# How far off are Ozawa–Flynn–Wall and Kissinger–Akahira–Sunose slopes? A worked problem on amorphous silicon

## Problem

A model amorphous silicon film crystallises while its temperature rises linearly, $T=T_0+bt$, with heating rate $b$. The crystallised fraction $\alpha$ starts at zero and obeys

$$\frac{d\alpha}{dt}=A\,e^{-E/(k_BT)}\,(1-\alpha).$$

The prefactor $A$ and the activation energy $E$ depend on neither $T$ nor $\alpha$, and the film has one uniform temperature. The data are:

- activation energy $E$ = 3.1 eV (assumed)
- prefactor $A$ = 1.5 × 10¹⁵ s⁻¹ (assumed)
- starting temperature $T_0$ = 300 K
- heating rates $b_1$ = 0.1 K/s, $b_2$ = 0.2 K/s and $b_3$ = 0.4 K/s
- fixed conversion at which the temperatures are read: $\alpha$ = 0.5

Because $E$ is known, the model shows the systematic error of an isoconversional analysis, free of measurement noise. Two estimators are compared, both using temperatures at the same $\alpha$.

- **Ozawa–Flynn–Wall (OFW):** plot $\ln b$ against $1/T$, and set $E_\mathrm{OFW}=-(k_B/c_D)\times$ slope, with the Doyle factor $c_D$ = 1.052.
- **Kissinger–Akahira–Sunose (KAS):** plot $\ln(b/T^2)$ against $1/T$, and set $E_\mathrm{KAS}=-k_B\times$ slope.

Logarithms are natural and take the numerical values of $b$ in K/s and $T$ in K. Energies are per particle; for molar energies, replace $k_B$ by $R$.

**Tasks**

1. Derive the relative error of each estimator as a function of $x=E/(k_BT)$.
2. Find the temperatures at the fixed conversion for the three heating rates.
3. Extract both energies from the outer two rates and compare them with $E$.
4. Remove the systematic error from the slope, using the temperatures and heating rates alone.
5. Express the OFW error as an equivalent temperature error at the fastest rate.

## Solution

### 1. The two slopes

**Integrate the rate law.** Separate the variables and use $dt=dT/b$:

$$g(\alpha)\equiv\int_0^\alpha\frac{d\alpha'}{1-\alpha'}=-\ln(1-\alpha)=\frac{A}{b}\int_{T_0}^{T}e^{-E/(k_BT')}\,dT'.$$

Replace the lower limit $T_0$ by zero. At the lowest of the three temperatures found below, the added piece is a fraction 4.5 × 10⁻³⁶ of the integral, and the fraction is smaller still at the other two. With $u=E/(k_BT')$ the integral becomes

$$g(\alpha)=\frac{AE}{bk_B}\,p(x),\qquad p(x)=\int_x^\infty\frac{e^{-u}}{u^2}\,du.$$

**Differentiate at fixed conversion.** Since $g$ is then constant, $\ln b=\text{const}+\ln p(x)$. From $p'(x)=-e^{-x}/x^2$ and $dx/d(1/T)=E/k_B$,

$$\frac{d\ln b}{d(1/T)}=-\frac{E}{k_B}\,\frac{e^{-x}}{x^2p(x)}.$$

The substitution $u=x+s$ turns the last factor into a simpler form:

$$p(x)=\frac{e^{-x}}{x^2}J(x),\qquad J(x)=\int_0^\infty\frac{e^{-s}}{(1+s/x)^2}\,ds,$$

so that

$$\frac{d\ln b}{d(1/T)}=-\frac{E}{k_B}\,\frac1{J(x)}.$$

**Add the temperature term for KAS.** Because $-2\ln T=2\ln(1/T)$, its derivative with respect to $1/T$ is $2T=(E/k_B)(2/x)$. Hence

$$\frac{d\ln(b/T^2)}{d(1/T)}=-\frac{E}{k_B}\left[\frac1{J(x)}-\frac2x\right].$$

The relative errors of the local slopes follow from the definitions of the estimators:

$$\varepsilon_\mathrm{OFW}=\frac{1}{c_DJ(x)}-1,\qquad \varepsilon_\mathrm{KAS}=\frac1{J(x)}-\frac2x-1.$$

**Expand for large $x$.** Expanding $(1+s/x)^{-2}$ in powers of $s/x$ and using $\int_0^\infty s^ne^{-s}ds=n!$ gives the asymptotic series

$$J(x)=1-\frac2x+\frac6{x^2}-\frac{24}{x^3}+O(x^{-4}).$$

Its reciprocal is

$$\frac1{J(x)}=1+\frac2x-\frac2{x^2}+\frac8{x^3}+O(x^{-4}).$$

Therefore

$$\varepsilon_\mathrm{OFW}=\frac{1+2/x-2/x^2}{c_D}-1+O(x^{-3}),\qquad \varepsilon_\mathrm{KAS}=-\frac2{x^2}+\frac8{x^3}+O(x^{-4}).$$

The KAS plot removes the $2/x$ term at every $x$. The OFW method replaces $1+2/x-\dots$ by a constant, so its error depends on how well that constant matches the actual $x$.

**Locate the OFW zero.** The integrand of $J$ increases with $x$ at each $s>0$, so $J$ increases and $\varepsilon_\mathrm{OFW}$ decreases with $x$. There is thus one zero, at $1/J(x)=c_D$. Keeping the $2/x$ term alone puts it at $x=2/(c_D-1)$ = 38.46; the full integral puts it at $x$ = 37.53. Above this value OFW underestimates $E$, and below it OFW overestimates $E$.

### 2. Temperatures at the fixed conversion

The conversion integral is $g$ = 0.69315. For the middle heating rate,

$$p(x_2)=\frac{g\,b_2k_B}{AE},$$

where the units cancel: (K/s)(eV/K) divided by (s⁻¹)(eV). The right-hand side is 2.569 × 10⁻²¹. Since $p$ decreases steadily with $x$, the equation has one root, $x_2$ = 39.9860. With $k_B$ = 8.61733 × 10⁻⁵ eV/K,

$$T_2=\frac{E}{k_Bx_2},$$

which gives $T_2$ = 899.666 K. The same steps for the other rates, followed by the error formulas of part 1, give this table.

| Heating rate (K/s) | $x$ | $T$ (K) | Local OFW error (%) | Local KAS error (%) |
|---|---:|---:|---:|---:|
| 0.1 | 40.647 | 885.033 | -0.371 | -0.111 |
| 0.2 | 39.986 | 899.666 | -0.297 | -0.114 |
| 0.4 | 39.325 | 914.779 | -0.221 | -0.118 |

All three values of $x$ lie above the OFW zero, so the OFW errors are negative. At the middle rate, the leading KAS estimate $-2/x_2^2$ is -0.125 %, to be compared with the full value in the table.

### 3. Energies from the outer two rates

Define the reciprocal-temperature difference

$$D=\frac1{T_1}-\frac1{T_3}.$$

Its value is 3.6740 × 10⁻⁵ K⁻¹. The logarithm of the rate ratio is $\ln(b_3/b_1)$ = 1.3863. The slope of $\ln b$, multiplied by $-k_B$, is the energy

$$S=\frac{k_B\ln(b_3/b_1)}{D},$$

with units (eV/K)/(K⁻¹) = eV. It equals 3.2515 eV.

**OFW.** Division by the Doyle factor gives

$$E_\mathrm{OFW}=\frac{S}{c_D},$$

or 3.0908 eV. The difference from the input energy is −9.19 meV, a relative error of −0.296 %.

**KAS.** The $T^2$ term changes the logarithm:

$$E_\mathrm{KAS}=\frac{k_B}{D}\left[\ln\frac{b_3}{b_1}-2\ln\frac{T_3}{T_1}\right]=S-\frac{2k_B}{D}\ln\frac{T_3}{T_1}.$$

This gives 3.0965 eV. The difference from the input energy is −3.54 meV, a relative error of −0.114 %.

**Compare with the local formulas.** By the mean value theorem, a slope drawn through two points equals the local slope somewhere between them. Since $\varepsilon_\mathrm{OFW}$ is monotonic in $x$, the two-point OFW error must lie between the first and last OFW entries of the table, and it does.

For this film KAS has the smaller error. The order is not a property of the methods alone: at $x$ = 37.53 the local OFW error is zero, while the local KAS error is −0.129 %. Agreement of OFW with the true energy there comes from the choice of $c_D$, not from removal of the temperature dependence.

$x=E/(k_BT)$ is varied along the horizontal axis, and the curves show the local errors of both estimators for a fixed Doyle factor $c_D$ = 1.052. The OFW error falls steadily and changes sign, while the KAS error stays slightly negative and shrinks in size as $x$ grows. The vertical line marks the film at the middle heating rate, $x_2$ = 39.99, just above the OFW zero.

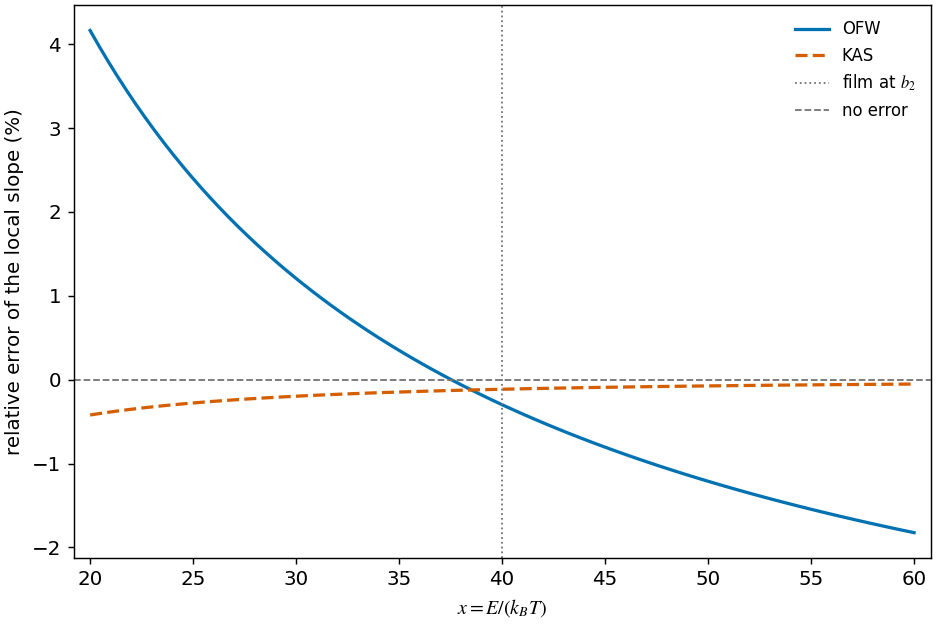

### 4. Correct the slope

The local relation $S=E/J(x)$ can be turned around:

$$E=S\,J\!\left(\frac{E}{k_BT}\right).$$

The unknown $E$ also appears inside $J$, so start with $E_\mathrm{KAS}$ and assign the two-point slope to the middle temperature $T_2$:

$$x_K=\frac{E_\mathrm{KAS}}{k_BT_2},\qquad E_\mathrm{corr}=S\,J(x_K).$$

The numbers are $x_K$ = 39.940 and $J(x_K)$ = 0.953351. Hence $E_\mathrm{corr}$ = 3.09985 eV, which differs from the input energy by −0.15 meV. One pass leaves less than a tenth of the KAS error.

The reason is the weak dependence of $J$ on its argument. From $J=1-2/x+\dots$, a small relative error $\delta$ in $x$ changes $J$ by the relative amount $2\delta/x$ to leading order. The error of the starting energy is therefore multiplied by about $2/x$, which is 0.050 here.

### 5. Equivalent temperature error

Hold $T_1$ and the heating rates fixed, and ask which temperature $T_3^*$ would make the OFW formula return the input energy. Setting $E_\mathrm{OFW}=E$ gives

$$\frac1{T_3^*}=\frac1{T_1}-\frac{k_B\ln(b_3/b_1)}{c_DE}.$$

Both terms on the right have the unit K⁻¹. The result is $T_3^*$ = 914.687 K, so

$$T_3^*-T_3$$

is −0.091 K. A temperature offset of this size at the fastest rate alone would hide the whole OFW error. An offset of the opposite sign and equal size would roughly double it, because $E_\mathrm{OFW}$ changes linearly with a small shift of $T_3$.

## Result

For the model film, with the stated $A$ and $E$ and rates from 0.1 to 0.4 K/s:

| Estimator | Energy (eV) | Difference from input (meV) |
|---|---:|---:|
| OFW | 3.0908 | −9.19 |
| KAS | 3.0965 | −3.54 |
| Slope corrected with $J$ | 3.09985 | −0.15 |

The derivation of the local errors uses a single activated rate constant, linear heating and a fixed conversion. The function $1-\alpha$ enters through $g(\alpha)$ alone, which is constant along each plot. Another positive conversion function with a finite $g(\alpha)$ would affect the temperatures, and hence $x$, only through the value of $g$ at the fixed conversion, and would leave the error formulas unchanged.